# Choosing an integration step for a level near zero energy

The vacuum-polarisation charge around a nucleus can be computed by integrating the trace of the Dirac Green function along imaginary energies $iu$. With $u=\sinh\vartheta$, a bound level at energy $E>0$ with Dirac quantum number $|\kappa|=k=1$ contributes

$$\frac{1}{\pi}\,\frac{E\cosh\vartheta}{E^2+\sinh^2\vartheta}\qquad(E\text{ in } mc^2),$$

whose exact area is one elementary charge. The trapezoid rule samples it at spacing $h_u$. The black curves belong to the 1s level of hydrogen-like caesium, the other two to a model potential with coupling $Z\alpha=1.15$.

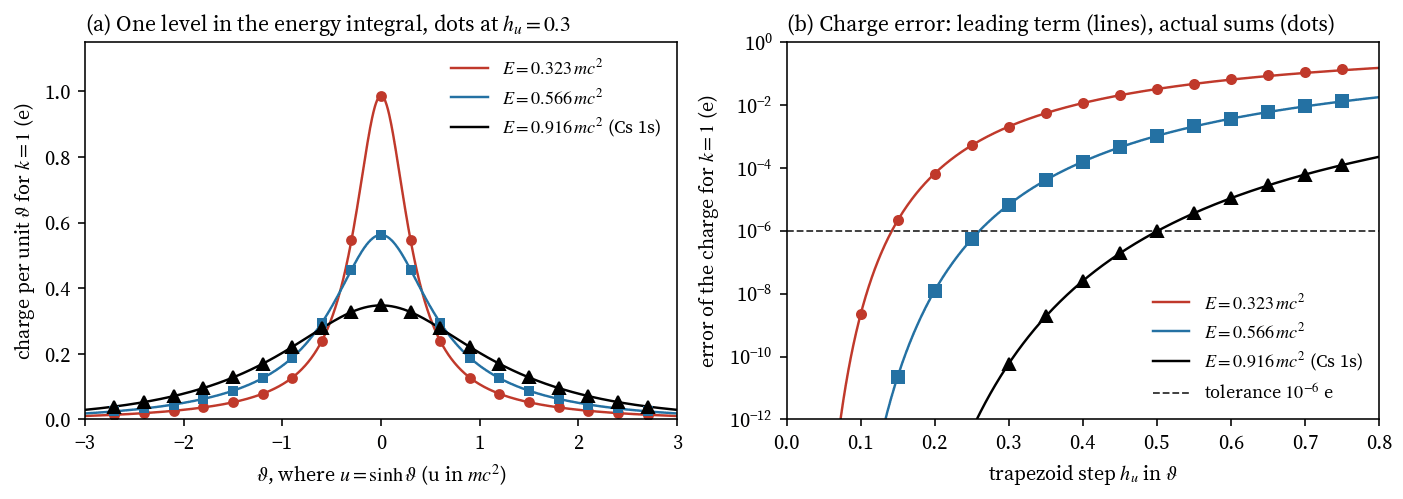

## Exercise

You deepen a potential until its level nearest zero, with $k=1$, lies at $E=0.10\,mc^2$. Your code accepts steps in multiples of 0.01.

1. Using a crossing in panel (b) as calibration, choose the largest step that keeps this level's charge error below $10^{-6}\,e$.
2. Over the same range of $\vartheta$, by what factor does the minimum number of points grow relative to caesium?

## Solution

**1.** The integrand has poles where $\sinh\vartheta=\pm iE$. The nearest lie a distance $a=\arcsin E$ from the real axis. The leading trapezoid error is the Fourier component at frequency $2\pi/h_u$:

$$\delta q\approx 2e^{-2\pi a/h_u}.$$

Only $a/h_u$ enters, so at fixed tolerance the permitted step is proportional to $\arcsin E$.

The black curve meets the dashed line at $h_u\approx0.50$. Hence

$$h_u\approx0.50\times\frac{\arcsin 0.10}{\arcsin 0.916}=0.50\times\frac{0.1002}{1.158}\approx0.043.$$

Choose **$h_u=0.04$**. The formula then gives an error of about $3\times10^{-7}\,e$; a step of 0.05 would give $7\times10^{-6}\,e$.

As a check, read off the red crossing and multiply it by $0.1002/0.3289=0.305$. It leads to the same choice.

**2.** For caesium the formula gives $9.6\times10^{-7}\,e$ at 0.50 and $1.3\times10^{-6}\,e$ at 0.51, so its largest accepted step is 0.50. The number of points grows by $0.50/0.04=$ **12.5**.

Without rounding, the factor would be $1.158/0.1002\approx11.6$, still more than the 9.2 by which the energy fell. The number of points scales as $1/\arcsin E$, and between these levels $\arcsin E$ shrinks by a larger factor than $E$.